\section*{Excess phase of the diffusive base transport factor}

\textbf{Student.} A single-pole response lags by $45^\circ$ at the frequency where its magnitude has fallen by 3~dB. Why should the base of a bipolar transistor lag by more than that?

\textbf{Lecturer.} Because diffusion across the base produces an infinite sequence of poles, and we shall prove that such a sequence has the larger lag at its 3~dB point. Take an npn transistor whose quasi-neutral base has cross-section $A$ and extends from the emitter edge $x=0$ to the collector edge $x=W_B$. Let $n(x,t)$ be the electron density, $q$ the elementary charge, $k_{\mathrm B}$ the Boltzmann constant and $T$ the temperature. There are four premises.
\begin{enumerate}
\item The base is one-dimensional, of fixed width, and uniform in doping and composition. Injection is low, and the electrons in the base do not drift.
\item The electron flux is $-D_n\,\partial n/\partial x$ at every instant, with a constant diffusion coefficient $D_n$. This is the diffusion approximation.
\item Electrons are neither generated nor recombine in the base.
\item The collector edge is a perfect sink, $n(W_B,t)=0$. The density at the emitter edge follows the junction voltage without delay, $n(0,t)=n_E\exp[qv(t)/k_{\mathrm B}T]$. Here $n_E$ is the density at the bias point, and $v$ is the departure of the base--emitter voltage from its bias value, with $|v|\ll k_{\mathrm B}T/q$.
\end{enumerate}

\textbf{Student.} The second premise lets the flux follow the gradient at once, and the fourth has a finite flux carried by a vanishing density. You have proved neither for a thin base.

\textbf{Lecturer.} They define the model and, with the other two, its range of validity. Each result below is a statement about a base that obeys these premises. We also need conventions. A signal is the real part of a complex amplitude times $e^{j\omega t}$, with $j^2=-1$ and $\omega>0$. The phase lag of a response is minus its argument, followed continuously from zero frequency. A fall by 3~dB means that the squared magnitude is halved. Currents are counted positive when electrons move from emitter to collector, so the current at position $x$ is $-qAD_n\,\partial n/\partial x$.

Without recombination, the density changes at a rate equal to minus the divergence of the flux. The second premise then gives
\begin{equation}
\frac{\partial n}{\partial t}=D_n\frac{\partial^2 n}{\partial x^2}.
\label{eq:diffusion}
\end{equation}
At the bias point the left side vanishes, so the profile is the straight line $n_E(1-x/W_B)$. Its current $I_0$, the magnitude $Q_0$ of its stored electron charge, and their ratio, the base transit time, are
\begin{equation}
I_0=\frac{qAD_n n_E}{W_B},\qquad Q_0=\frac{qAn_EW_B}{2},\qquad \tau_B=\frac{Q_0}{I_0}=\frac{W_B^2}{2D_n}.
\label{eq:transit}
\end{equation}

\textbf{Student.} Then let the straight line rock up and down with the voltage. That gives one stored charge, one time constant and one pole.

\textbf{Lecturer.} A straight line has zero curvature, so by \eqref{eq:diffusion} it cannot change in time. The signal profile has to be curved. Write $n$ as the bias profile plus a signal of amplitude $\hat n(x)$. Since \eqref{eq:diffusion} is linear, the signal obeys it separately:
\begin{equation}
\frac{d^2\hat n}{dx^2}=\gamma^2\hat n,\qquad \gamma=\sqrt{\frac{j\omega}{D_n}}=(1+j)\sqrt{\frac{\omega}{2D_n}}.
\label{eq:signal}
\end{equation}
Expanding the exponential of the fourth premise to first order in the voltage amplitude $\hat v$ gives $\hat n(0)=n_Eq\hat v/k_{\mathrm B}T$, and the sink gives $\hat n(W_B)=0$. The general solution of \eqref{eq:signal} is a combination of $\sinh[\gamma(W_B-x)]$ and $\cosh[\gamma(W_B-x)]$. The sink removes the second function, and the emitter condition fixes the coefficient of the first:
\begin{equation}
\hat n(x)=\hat n(0)\,\frac{\sinh[\gamma(W_B-x)]}{\sinh\gamma W_B}.
\label{eq:profile}
\end{equation}
Now put $z=\gamma W_B$ and $g_m=qI_0/k_{\mathrm B}T$. Differentiate \eqref{eq:profile}, multiply by $-qAD_n$, and evaluate at $x=0$ and at $x=W_B$. The electron currents at the two edges are
\begin{equation}
\hat i_E=g_m\hat v\,\frac{z\cosh z}{\sinh z},\qquad \hat i_C=g_m\hat v\,\frac{z}{\sinh z}.
\label{eq:currents}
\end{equation}
The base transport factor is defined as their ratio:
\begin{equation}
\alpha_T=\frac{\hat i_C}{\hat i_E}=\frac{1}{\cosh z}=\frac{1}{\cosh\bigl(W_B\sqrt{j\omega/D_n}\bigr)}.
\label{eq:alpha}
\end{equation}
The hyperbolic cosine is even, so the choice of sign for the square root has no effect on $\alpha_T$.

\textbf{Student.} You assumed that no electron is lost. How can the current that leaves differ from the current that enters?

\textbf{Lecturer.} The difference fills and empties the base. Integrating \eqref{eq:profile} gives the amplitude of the stored charge,
\begin{equation}
\hat Q=qA\int_0^{W_B}\hat n\,dx=qA\,\hat n(0)\,\frac{\cosh z-1}{\gamma\sinh z}.
\label{eq:charge}
\end{equation}
By \eqref{eq:currents}, the difference of the currents is $qAD_n\gamma\,\hat n(0)(\cosh z-1)/\sinh z$, which is $D_n\gamma^2\hat Q$. Since $D_n\gamma^2=j\omega$, we have $\hat i_E-\hat i_C=j\omega\hat Q$, and charge is conserved. At zero frequency the difference vanishes and $\alpha_T=1$.

\textbf{Student.} I can still get one pole out of \eqref{eq:alpha}. With $\cosh z\approx1+z^2/2$, I find $\alpha_T\approx1/(1+j\omega\tau_B)$, and the 3~dB point is at $\omega=2D_n/W_B^2$.

\textbf{Lecturer.} Your expansion gives the phase to first order in frequency. The magnitude first changes at second order, and you have dropped a term of that order. Introduce the dimensionless variables
\begin{equation}
\Omega=\frac{\omega W_B^2}{D_n}=2\omega\tau_B,\qquad u=\sqrt{\frac{\Omega}{2}},
\label{eq:scaled}
\end{equation}
so that $z^2=j\Omega$ and $z=(1+j)u$. The series is $\cosh z=1+j\Omega/2-\Omega^2/24+\dots$. In the squared magnitude, the imaginary part contributes $\Omega^2/4$ and the real part contributes $-\Omega^2/12$. The sum is $\Omega^2/6$, where your single pole has $\Omega^2/4$.

We can avoid truncating altogether. The addition theorem gives
\begin{equation}
\cosh[(1+j)u]=\cosh u\cos u+j\sinh u\sin u.
\label{eq:parts}
\end{equation}
Add the squares of the two parts, and use $\sinh^2u=\cosh^2u-1$ and $\sin^2u=1-\cos^2u$. The sum becomes $\cosh^2u+\cos^2u-1$, and the double-angle formulas turn it into
\begin{equation}
\frac{1}{|\alpha_T|^2}=\frac{\cosh2u+\cos2u}{2}=1+\frac{\Omega^2}{6}+\frac{\Omega^4}{2520}+\dots
\label{eq:magnitude}
\end{equation}
In the series, the powers of $2u$ that are multiples of four add and the other even powers cancel, so every coefficient is positive. The 3~dB condition is therefore
\begin{equation}
\cosh2u_\alpha+\cos2u_\alpha=4.
\label{eq:cutoff}
\end{equation}

\textbf{Student.} There is a cosine in that equation. It could have several roots.

\textbf{Lecturer.} The derivative of the left side with respect to $u$ is $2(\sinh2u-\sin2u)$, which is positive for $u>0$ because $\sinh2u>2u>\sin2u$. The left side starts from 2 at $u=0$. At $u=\pi/2$ it equals $\cosh\pi-1$, which exceeds $\pi^2/2$ and hence exceeds 4. So there is one positive root, and it lies below $\pi/2$. Solving numerically gives $u_\alpha=1.103$. With $\Omega_\alpha=2u_\alpha^2$, the 3~dB angular frequency is
\begin{equation}
\omega_\alpha=\Omega_\alpha\frac{D_n}{W_B^2},\qquad \Omega_\alpha=2.43.
\label{eq:omegaalpha}
\end{equation}
You can bound it by hand. Keeping the first two terms of the series in \eqref{eq:magnitude} gives $\Omega=\sqrt6=2.45$, and this lies above $\Omega_\alpha$ because the omitted terms are positive.

The lag $\phi$ of $\alpha_T$ is the argument of $\cosh z$. For $0\le u<\pi/2$ the real part in \eqref{eq:parts} is positive, so the principal arctangent applies:
\begin{equation}
\phi=\arctan(\tanh u\,\tan u).
\label{eq:phase}
\end{equation}
We have just shown that $u_\alpha$ lies in this range. Substitution gives a lag of $\phi_\alpha=57.8^\circ$ at the 3~dB point. The single pole with the same 3~dB frequency is
\begin{equation}
\alpha_1=\frac{1}{1+j\omega/\omega_\alpha},
\label{eq:single}
\end{equation}
and it lags by $\arctan(\omega/\omega_\alpha)$. The excess phase is defined as the lag of $\alpha_T$ minus the lag of $\alpha_1$. At $\omega_\alpha$ its value is
\begin{equation}
m=\phi_\alpha-\frac{\pi}{4}=0.223\ \mathrm{rad}=12.8^\circ.
\label{eq:excess}
\end{equation}

\textbf{Student.} That is a number from a root search. It does not explain why the excess is positive, and I have yet to see your sequence of poles.

\textbf{Lecturer.} Use the product expansion of the hyperbolic cosine, which holds for every complex $z$, and set $z^2=j\Omega$:
\begin{equation}
\alpha_T=\prod_{k=0}^{\infty}\frac{1}{1+j\Omega/p_k},\qquad p_k=\frac{(2k+1)^2\pi^2}{4}.
\label{eq:product}
\end{equation}
Each factor belongs to one decaying mode of the base. Hold the signal current at the emitter edge at zero, so that the signal density has zero slope there, and keep the sink at the collector. The profiles $\cos[(2k+1)\pi x/2W_B]$ meet both conditions, and by \eqref{eq:diffusion} they decay at the rates $p_kD_n/W_B^2$. These rates are the corner frequencies in \eqref{eq:product}, in the ratios $1:9:25$ and so on.

Define $\theta_k=\arctan(\Omega/p_k)$. Factor $k$ has lag $\theta_k$ and magnitude $\cos\theta_k$. Lags add and magnitudes multiply, so
\begin{equation}
\phi=\sum_{k=0}^{\infty}\theta_k,\qquad |\alpha_T|=\prod_{k=0}^{\infty}\cos\theta_k.
\label{eq:angles}
\end{equation}
Now suppose that $\phi_\alpha\le\pi/4$. Then every partial sum of the positive angles $\theta_k$ lies between $0$ and $\pi/4$. For positive angles $a$ and $b$ in that range, $\cos(a+b)=\cos a\cos b-\sin a\sin b$ is less than $\cos a\cos b$. Adding the angles one at a time, we obtain at $\Omega_\alpha$
\begin{equation}
\cos\phi_\alpha\le\cos(\theta_0+\theta_1)\prod_{k=2}^{\infty}\cos\theta_k<\prod_{k=0}^{\infty}\cos\theta_k=\frac{1}{\sqrt2}.
\label{eq:inequality}
\end{equation}
But $\phi_\alpha\le\pi/4$ requires $\cos\phi_\alpha\ge1/\sqrt2$. The supposition contradicts itself, and the lag at the 3~dB point must exceed $45^\circ$.

\textbf{Student.} The second pole is nine times higher than the first. I would expect it to have little effect at $\omega_\alpha$.

\textbf{Lecturer.} Compare its two effects. For small $\Omega/p_k$, the lag $\theta_k$ is $\Omega/p_k$ to leading order, whereas the magnitude falls below one by $\Omega^2/2p_k^2$. The phase is affected at first order and the magnitude at second order. The lowest pole, $p_0=2.47$, lies just above $\Omega_\alpha$ and supplies $44.6^\circ$ of the lag there. All the higher poles together multiply the magnitude by $0.993$, a change of less than one percent, and they supply the remaining $13.2^\circ$.

The poles also account for the transit time. The reciprocal squares of the odd integers sum to $\pi^2/8$, so
\begin{equation}
\sum_{k=0}^{\infty}\frac{1}{p_k}=\frac12,\qquad \phi=\frac{\Omega}{2}+O(\Omega^3)=\omega\tau_B+O(\omega^3).
\label{eq:delay}
\end{equation}
The low-frequency delay $\phi/\omega$ thus equals the charge-to-current ratio of \eqref{eq:transit}. The lowest pole supplies the fraction $8/\pi^2$ of that delay, and the higher poles supply the rest.

\textbf{Student.} Then I shall keep one pole and move it until the phase comes out right.

\textbf{Lecturer.} A pole with corner $\omega_c$ has its 3~dB point at $\omega_c$ and a low-frequency delay of $1/\omega_c$. The product of the two is one wherever you put the corner. For the base, that product is
\begin{equation}
\omega_\alpha\tau_B=\frac{\Omega_\alpha}{2}=1.22,
\label{eq:mismatch}
\end{equation}
so no choice of $\omega_c$ reproduces both. You need a second parameter. To first order in frequency, the higher poles add a lag proportional to $\omega$ and leave the magnitude unchanged, which is the action of a pure delay. We therefore attach a delay to \eqref{eq:single} and define
\begin{equation}
\alpha_m=\frac{\exp(-jm\,\omega/\omega_\alpha)}{1+j\omega/\omega_\alpha},
\label{eq:delayed}
\end{equation}
with $m$ taken in radians from \eqref{eq:excess}. By construction, $\alpha_m$ equals $\alpha_T$ in magnitude and phase at $\omega=0$ and at $\omega=\omega_\alpha$. Its low-frequency delay is $(1+m)/\omega_\alpha$, which is $1.005$ times $\tau_B$. Neither \eqref{eq:cutoff} nor \eqref{eq:phase} contains $W_B$ or $D_n$ other than through $u$, so the same $m$ serves for every base that obeys the premises.

\textbf{Student.} A pure delay gives a lag that keeps growing in proportion to frequency. Does diffusion do that?

\textbf{Lecturer.} It does not. Write $\cosh z=\tfrac12e^{z}(1+e^{-2z})$. The term $e^{-2z}$ has magnitude $e^{-2u}$, so the bracket has a positive real part and tends to one at large $u$. Hence
\begin{equation}
\phi=u+\arg\bigl(1+e^{-2z}\bigr),\qquad |\alpha_T|=\frac{2e^{-u}}{|1+e^{-2z}|}.
\label{eq:high}
\end{equation}
At high frequency the lag approaches $u=\sqrt{\omega\tau_B}$ and grows as the square root of frequency. Equation \eqref{eq:delayed} is a fit anchored at two frequencies, and \eqref{eq:alpha} is the solution of the model.

The plot below shows the lags of $\alpha_T$, $\alpha_1$ and $\alpha_m$ against $\omega/\omega_\alpha$, and in this variable the curves are the same for every base that obeys the premises. The single pole falls short by $12.8^\circ$ at the 3~dB point and then levels off toward a right angle, while the lag of $\alpha_T$ keeps growing. The delayed pole, with $m=0.223$~rad, follows the solution closely up to about $4\omega_\alpha$ and lags too much beyond that.

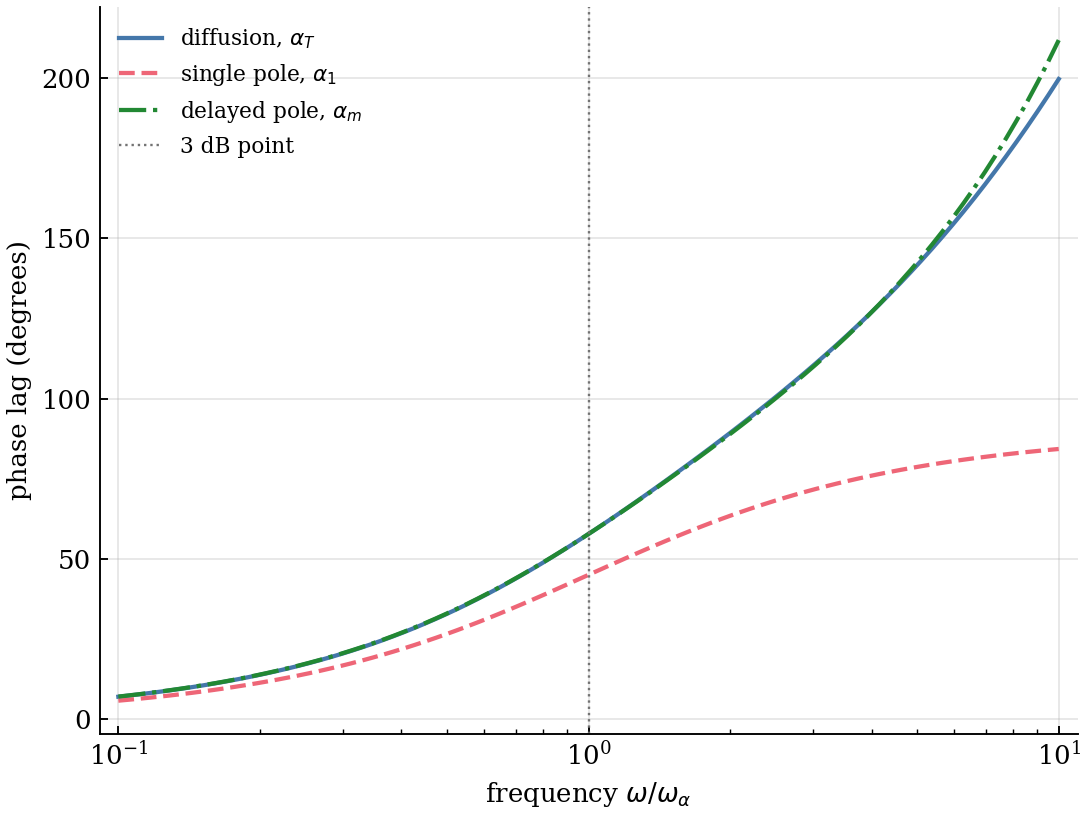

\textbf{Student.} Suppose I drive the junction with a voltage. Does the collector current lag behind that voltage by $\phi$?

\textbf{Lecturer.} No, because $\phi$ is measured from the emitter current, which has a phase of its own. Expand both currents in \eqref{eq:currents}, using $z^2=2j\omega\tau_B$:
\begin{equation}
\frac{\hat i_C}{g_m\hat v}=1-\frac{j\omega\tau_B}{3}+O(\omega^2),\qquad \frac{\hat i_E}{g_m\hat v}=1+\frac{2j\omega\tau_B}{3}+O(\omega^2).
\label{eq:split}
\end{equation}
To first order, the collector current lags the voltage by $\omega\tau_B/3$ and the emitter current leads it by $2\omega\tau_B/3$. The angle between the two currents is $\omega\tau_B$, in agreement with \eqref{eq:delay}.

\textbf{Student.} If I want a current gain, I want a magnitude. Why should an error of phase matter to me?

\textbf{Lecturer.} Because the base current is the difference of two complex amplitudes, and the size of that difference depends on the angle between them. Add a fifth premise: the terminal currents of emitter and collector are the electron currents \eqref{eq:currents}, with no hole injection into the emitter, no junction charging currents and no delay beyond the collector edge. Kirchhoff's current law then gives the base current $\hat i_E-\hat i_C$, and the common-emitter current gain is
\begin{equation}
h_{21}=\frac{\alpha_T}{1-\alpha_T}=\frac{1}{\cosh z-1}.
\label{eq:gain}
\end{equation}
From \eqref{eq:parts}, the squared magnitude of the last denominator is $|\cosh z|^2-2\cosh u\cos u+1$. We found $|\cosh z|^2=\cosh^2u+\cos^2u-1$, so this is the square of $\cosh u-\cos u$. With $u^2=\omega\tau_B$,
\begin{equation}
\frac{1}{|h_{21}|}=\cosh u-\cos u=\omega\tau_B+\frac{(\omega\tau_B)^3}{360}+\dots
\label{eq:gainmag}
\end{equation}
This function starts from zero and increases without bound, since its derivative $\sinh u+\sin u$ is positive for $u>0$ and $\cosh u$ is unbounded. It therefore passes through one at a single angular frequency $\omega_T$, and numerical solution gives $\omega_T\tau_B=0.997$.

Now put the single pole \eqref{eq:single} in place of $\alpha_T$ in \eqref{eq:gain}. The gain becomes $\omega_\alpha/j\omega$, which reaches unit magnitude at $\omega_\alpha$. That is too high by the factor $\omega_\alpha/\omega_T=1.22$, although the 3~dB frequency of the transport factor was right. With the delayed pole \eqref{eq:delayed} instead,
\begin{equation}
\frac{1-\alpha_m}{\alpha_m}=\Bigl(1+\frac{j\omega}{\omega_\alpha}\Bigr)e^{jm\omega/\omega_\alpha}-1=j(1+m)\frac{\omega}{\omega_\alpha}+O(\omega^2).
\label{eq:gainfit}
\end{equation}
The low-frequency gain now extrapolates to one at $\omega_\alpha/(1+m)$, which is within one percent of $\omega_T$. The excess phase thus accounts, to that accuracy, for the gap between the two frequency limits.

\textbf{Student.} Then show me its size in a thin heterojunction base.

\textbf{Lecturer.} Take a model of an InGaAs base of width $W_B=60$~nm within the diffusion approximation, with an assumed electron diffusion coefficient $D_n=50$~cm$^2$/s. The results rest on that assumed value and on the five premises, so they belong to the model and not to the material.

Equation \eqref{eq:transit} gives $\tau_B=0.360$~ps. Equation \eqref{eq:omegaalpha} puts the 3~dB point at $f_\alpha=\omega_\alpha/2\pi=538$~GHz, and the added delay in \eqref{eq:delayed} is $m/\omega_\alpha=65.9$~fs. The table compares the solution, evaluated from \eqref{eq:magnitude} and \eqref{eq:phase}, with the two fits at three frequencies $f=\omega/2\pi$, the last of which is $f_\alpha$. The fits share one magnitude, because the delay factor has unit modulus.

\begin{center}
\begin{tabular}{cccccc}
\hline
$f$ (GHz) & $|\alpha_T|$ & $|\alpha_1|=|\alpha_m|$ & lag of $\alpha_T$ & lag of $\alpha_1$ & lag of $\alpha_m$ \\
\hline
100 & 0.983 & 0.983 & $12.8^\circ$ & $10.5^\circ$ & $12.9^\circ$ \\
300 & 0.874 & 0.873 & $36.2^\circ$ & $29.2^\circ$ & $36.3^\circ$ \\
538 & 0.707 & 0.707 & $57.8^\circ$ & $45.0^\circ$ & $57.8^\circ$ \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} At all three frequencies the single pole has the magnitude right to better than one percent. Yet its lag is already short by $2.3^\circ$ at 100~GHz, and by $12.8^\circ$ at $f_\alpha$.

\textbf{Lecturer.} With the delay attached, the largest phase error among the three rows is $0.11^\circ$. For the current gain, the single pole predicts unit magnitude at 538~GHz, and the delayed pole extrapolates to 440~GHz. The solution \eqref{eq:gainmag} for this model base gives $f_T=\omega_T/2\pi=441$~GHz.